# Optimum thickness of a Fermi-level-releasing interlayer

An insulating interlayer between a metal and an n-type semiconductor has two opposing effects on the contact resistivity. It releases the Fermi level from its pinned position and so lowers the Schottky barrier, and it adds a tunnelling barrier that electrons must cross. The optimum thickness follows from the balance of the two.

## Premises and conventions

The elementary charge $q$ is positive, $k$ is Boltzmann's constant, and $\phi$, $\Delta\phi$ and $kT$ are energies. The $z$ axis is normal to the contact. The voltage $V$ is that of the metal relative to the semiconductor bulk, and a positive current density $J$ corresponds to electrons that pass from the semiconductor to the metal. The specific contact resistivity is defined at zero bias:

$$\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}.$$

The derivation rests on four premises.

1. **Release of the barrier.** The barrier $\phi$ is the height of the semiconductor's conduction-band edge at the interface above the equilibrium Fermi level. For an interlayer of thickness $d\ge 0$ it is
$$\phi(d)=\phi_\infty+\Delta\phi\,e^{-d/\lambda},\qquad \Delta\phi>0,\quad \lambda>0 .$$
The pinned barrier is $\phi(0)=\phi_\infty+\Delta\phi$, the released barrier is $\phi_\infty$, and $\lambda$ is the release length.

2. **Thermionic supply.** Conduction electrons alone carry the current. They occupy an isotropic parabolic band of mass $m$, and they conserve total energy and transverse momentum on their way through the contact. Electrons that arrive from either side have the equilibrium distribution of that side. The depletion layer blocks electrons whose normal energy lies below $\phi$.

3. **Tunnelling.** An electron whose normal energy lies above $\phi$ crosses the interlayer at zero bias with probability
$$P=e^{-d/l_t},$$
where the tunnelling length $l_t$ is the same for all these electrons and does not depend on $d$.

4. **Boltzmann statistics.** The occupation of states above the barrier is $e^{-E/kT}$, with $E$ measured from the Fermi level.

The tunnelling length can be expressed by a simple barrier model. Let the interlayer's conduction-band edge lie at a constant energy $U_t$ above the semiconductor's band edge at the interface, and let $m_t$ be the electron mass in the interlayer. For an electron at the semiconductor's band edge with zero transverse momentum, the wave equation inside the interlayer is

$$-\frac{\hbar^2}{2m_t}\frac{d^2\psi}{dz^2}+U_t\psi=0 .$$

Its decaying solution is $\psi\propto e^{-\kappa z}$ with $\kappa=\sqrt{2m_tU_t}/\hbar$. The probability density decays as $e^{-2\kappa z}$. Taking this decay as the transmission probability, with a prefactor of one, gives

$$l_t=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m_tU_t}} .$$

## Contact resistivity with an interlayer

Place the zero of energy at the metal's Fermi level. The Fermi function of the metal is then $f(E)=1/(e^{E/kT}+1)$, and that of the semiconductor is $f(E-qV)$. Divide the energy into a transverse part $E_\parallel=\hbar^2k_\parallel^2/2m$ and a normal part $E_z=E-E_\parallel$.

For each transverse wave vector and each spin, the normal motion supplies electrons at the rate $v_z\,dk_z/2\pi=dE_z/h$. The number of transverse states per unit area, with both spins counted, is

$$2\,\frac{d^2k_\parallel}{(2\pi)^2}=\frac{4\pi m}{h^2}\,dE_\parallel .$$

The net current density is the difference between the flows in the two directions. The transmission probability is the same for both directions, so that

$$J=\frac{4\pi mq}{h^3}\int dE_z\,P(E_z,V)\int_0^\infty dE_\parallel\,\bigl[f(E-qV)-f(E)\bigr].$$

Here $P(E_z,V)$ also contains the blocking by the depletion layer. The applied voltage may change the barrier and the shape of the interlayer's potential, and both changes enter through $P$. In the derivative at zero bias, however, $\partial P/\partial V$ is multiplied by $f(E)-f(E)=0$. The division of the voltage between interlayer and depletion layer therefore drops out, and the derivative of the Fermi function remains:

$$\left.\frac{dJ}{dV}\right|_0=\frac{4\pi mq^2}{h^3}\int_{\phi}^{\infty}dE_z\,e^{-d/l_t}\int_0^\infty dE_\parallel\left(-\frac{df}{dE}\right).$$

The inner integral equals $f(E_z)$, because $f$ vanishes at infinite energy. With the Boltzmann form of $f$, the outer integral is

$$\int_\phi^\infty e^{-E_z/kT}\,dE_z=kT\,e^{-\phi/kT}.$$

The contact resistivity is therefore

$$\rho_c(d)=\frac{h^3}{4\pi mq^2kT}\exp\left[\frac{\phi(d)}{kT}+\frac{d}{l_t}\right].$$

The interlayer multiplies the thermionic resistivity for the barrier $\phi(d)$ by $e^{d/l_t}$.

The error of the Boltzmann form can be bounded. Since $e^{-E/kT}=f(E)\,(1+e^{-E/kT})$, and since $E_z\ge\phi$ in the integral, the fourth premise overestimates the conductance by at most the fraction $e^{-\phi(d)/kT}$.

## The minimum

Insert the release law and collect the factors that do not depend on $d$:

$$\rho_c(d)=\rho_r\exp\left[\frac{\Delta\phi}{kT}e^{-d/\lambda}+\frac{d}{l_t}\right],\qquad
\rho_r=\frac{h^3}{4\pi mq^2kT}\,e^{\phi_\infty/kT}.$$

The constant $\rho_r$ is the resistivity that a fully released barrier would have without a tunnelling loss. Three dimensionless quantities simplify the exponent:

$$u=\frac d\lambda,\qquad s=\frac{\lambda}{l_t},\qquad g=\frac{\Delta\phi\,l_t}{\lambda kT}.$$

Since $\Delta\phi/kT=sg$, the exponent becomes

$$y(u)=\ln\frac{\rho_c}{\rho_r}=s\left(g\,e^{-u}+u\right).$$

The logarithm increases with its argument, so $\rho_c$ and $y$ have their minimum at the same thickness. The first two derivatives are

$$y'(u)=s\left(1-g\,e^{-u}\right),\qquad y''(u)=sg\,e^{-u}>0 .$$

The sign of $y'$ separates two cases.

**Case $g>1$.** The first derivative vanishes at $u^*=\ln g>0$. It is negative for $0\le u<u^*$ and positive for $u>u^*$. The stationary point is thus the unique minimum over all permitted thicknesses:

$$\boxed{\,d^*=\lambda\ln\frac{\Delta\phi\,l_t}{\lambda kT}\,},\qquad \frac{\Delta\phi\,l_t}{\lambda kT}>1 .$$

**Case $g\le 1$.** For every $u>0$ one has $g\,e^{-u}<1$, hence $y'(u)>0$. The resistivity rises with thickness from the start, and the minimum lies at $d=0$. No interlayer lowers the resistivity.

The criterion compares two slopes at zero thickness. The first increment of interlayer lowers $\phi/kT$ at the rate $\Delta\phi/(\lambda kT)$ per unit thickness and raises the tunnelling exponent at the rate $1/l_t$. The ratio of these rates is $g$. An interlayer helps if the tunnelling length exceeds the critical value

$$l_c=\frac{\lambda kT}{\Delta\phi}.$$

## Barrier and resistivity at the optimum

At the optimum $e^{-d^*/\lambda}=1/g$. The barrier there is

$$\phi(d^*)=\phi_\infty+\frac{\Delta\phi}{g}=\phi_\infty+kT\,\frac{\lambda}{l_t}.$$

The optimum thus leaves part of the pinning in place. For $g>1$ this unreleased part, $kT\lambda/l_t$, does not depend on $\Delta\phi$. A stronger initial pinning calls for a thicker layer, which brings the barrier down to the same height.

The minimum resistivity follows from $y(u^*)=s(1+\ln g)$:

$$\rho_c(d^*)=\rho_r\exp\left[\frac{\lambda}{l_t}\left(1+\ln g\right)\right].$$

Without an interlayer $y(0)=sg$. The improvement factor is therefore

$$G=\frac{\rho_c(0)}{\rho_c(d^*)}=\exp\left[s\,(g-1-\ln g)\right].$$

It exceeds one for every $g>1$, since

$$g-1-\ln g=\int_1^g\left(1-\frac1t\right)dt>0 .$$

The improvement factor can be divided into its two causes:

$$G=\frac{e^{s(g-1)}}{g^{s}} .$$

The numerator is the gain from the lower barrier. The denominator is the tunnelling penalty $e^{d^*/l_t}=g^{s}$.

## Dependence on the parameters

Let $\Delta\phi$, $\lambda$ and $l_t$ be independent of temperature. For $g>1$ the optimum thickness then obeys

$$\frac{\partial d^*}{\partial\ln T}=-\lambda,\qquad
\frac{\partial d^*}{\partial\ln l_t}=\lambda,\qquad
\frac{\partial d^*}{\partial\lambda}=\ln g-1 .$$

A higher temperature or a shorter tunnelling length favours a thinner layer. The effect of the release length changes sign at $g=e$, where $\lambda=\Delta\phi\,l_t/(e\,kT)$. At this point $d^*$ has its maximum with respect to $\lambda$, which gives the bound

$$d^*\le\frac{\Delta\phi\,l_t}{e\,kT}$$

for every release length.

The minimum resistivity, in contrast, changes monotonically with $\lambda$. With $\Delta\phi$, $l_t$, $T$ and $\rho_r$ held fixed,

$$\frac{\partial\ln\rho_c(d^*)}{\partial\lambda}
=\frac{\partial}{\partial\lambda}\left[\frac{\lambda}{l_t}\left(1+\ln\frac{\Delta\phi\,l_t}{\lambda kT}\right)\right]
=\frac{\ln g}{l_t}>0 .$$

A slower release raises the lowest attainable resistivity, whether the optimum layer becomes thicker or thinner.

## Thickness errors and the break-even thickness

Let the thickness differ from the optimum by $\delta$, so that $u=u^*+\delta/\lambda$. Since $g\,e^{-u^*}=1$,

$$\ln\frac{\rho_c(d^*+\delta)}{\rho_c(d^*)}=\frac{\lambda}{l_t}\left(e^{-\delta/\lambda}-1+\frac{\delta}{\lambda}\right).$$

To second order in $\delta$ the right-hand side is $\delta^2/(2\lambda l_t)$. The geometric mean $\sqrt{\lambda l_t}$ thus sets the scale of the thickness tolerance.

The full expression is not symmetric. For $x=|\delta|/\lambda>0$, the exponent of a layer that is too thin exceeds that of a layer that is too thick by

$$s\left[(e^{x}-1-x)-(e^{-x}-1+x)\right]=2s\,(\sinh x-x)>0 .$$

A missing amount of interlayer costs more than an equal excess.

For $g>1$ there is also a thickness $d_0>0$ at which the resistivity has returned to its value without an interlayer. The condition $y(u_0)=y(0)$ reads

$$g\left(1-e^{-u_0}\right)=u_0 .$$

Set $u_0=g+w$. Then $g\,e^{-g-w}=-w$, or

$$w\,e^{w}=-g\,e^{-g}.$$

For $g>1$ the right-hand side lies between $-1/e$ and 0, and the equation has two real solutions. One is $w=-g$, which is the starting point $u_0=0$. The other is the principal branch $W_0$ of the Lambert function, with $-1<w<0$. Hence

$$d_0=\lambda\left[g+W_0\!\left(-g\,e^{-g}\right)\right].$$

Since $y$ is strictly convex, the resistivity lies below its initial value for $0<d<d_0$ and above it for $d>d_0$.

## Numerical illustration: a model Al/Al₂O₃/n-Ge contact

Consider a model contact at 300 K with these assumed parameters:

- released barrier $\phi_\infty=$ 0.1 eV and releasable part $\Delta\phi=$ 0.5 eV;
- release length $\lambda=$ 1 nm;
- tunnelling barrier $U_t=$ 2 eV and tunnelling mass $m_t=$ 0.25 $m_e$;
- mass of the isotropic conduction band $m=$ 0.5 $m_e$.

The results belong to this model. The mass $m$ affects the absolute resistivity and cancels from $d^*$, $d_0$ and $G$.

The pinned barrier is 0.600 eV. It is smaller than the fundamental gap of germanium at 300 K, 0.66 eV (compiled value, Wing 2021). The Fermi level at the germanium surface therefore lies within the gap for every thickness of the interlayer.

**Step 1: the criterion.** The thermal energy is $kT=$ 25.9 meV, and the barrier model gives $l_t=$ 0.138 nm. The critical tunnelling length is $l_c=$ 0.0517 nm. Thus

$$g=\frac{l_t}{l_c}=\;$$ 2.67

and $s=\lambda/l_t=$ 7.25. Since $g>1$, an interlayer helps.

**Step 2: the optimum.** The thickness of least resistivity is

$$d^*=\lambda\ln g=\;$$ 0.982 nm.

The barrier at this thickness is 0.287 eV. The fraction by which Boltzmann statistics can overestimate the conductance there is at most 1.5 × 10⁻⁵.

**Step 3: gain and penalty.** The lower barrier reduces the resistivity by a factor of 1.79 × 10⁵. Tunnelling raises it by a factor of 1230. The quotient is the improvement factor $G=$ 146. The table compares the optimum with the bare contact and with the break-even thickness.

| Contact | $d$ (nm) | $\phi(d)$ (eV) | $e^{d/l_t}$ | $\rho_c$ (Ω cm²) |
|---|---|---|---|---|
| No interlayer | 0 | 0.600 | 1 | 57.4 |
| Optimum | 0.982 | 0.287 | 1230 | 0.394 |
| Break-even | 2.44 | 0.144 | 4.62 × 10⁷ | 57.4 |

**Step 4: a thickness error.** A layer that is 0.2 nm too thin has 1.17 times the minimum resistivity. A layer that is too thick by the same amount has 1.15 times the minimum. In this model the optimum interlayer lowers the contact resistivity despite the tunnelling penalty, and a layer thicker than 2.44 nm makes the contact worse than one without an interlayer.

The plot below shows the contact resistivity against the interlayer thickness at 300 K, with $\phi_\infty=$ 0.1 eV, $\Delta\phi=$ 0.5 eV, $\lambda=$ 1 nm, $l_t=$ 0.138 nm and $m=$ 0.5 $m_e$ held fixed. Two further curves show the release of the barrier without a tunnelling loss, and the tunnelling loss with a fully released barrier. The full result falls to its minimum at $d^*$, returns to the value without an interlayer at $d_0$, and approaches the curve for the released barrier in thick layers.

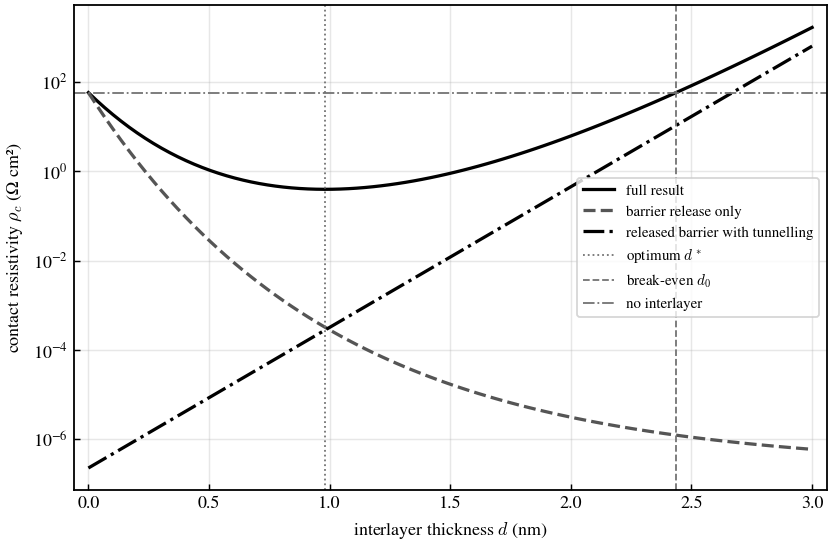

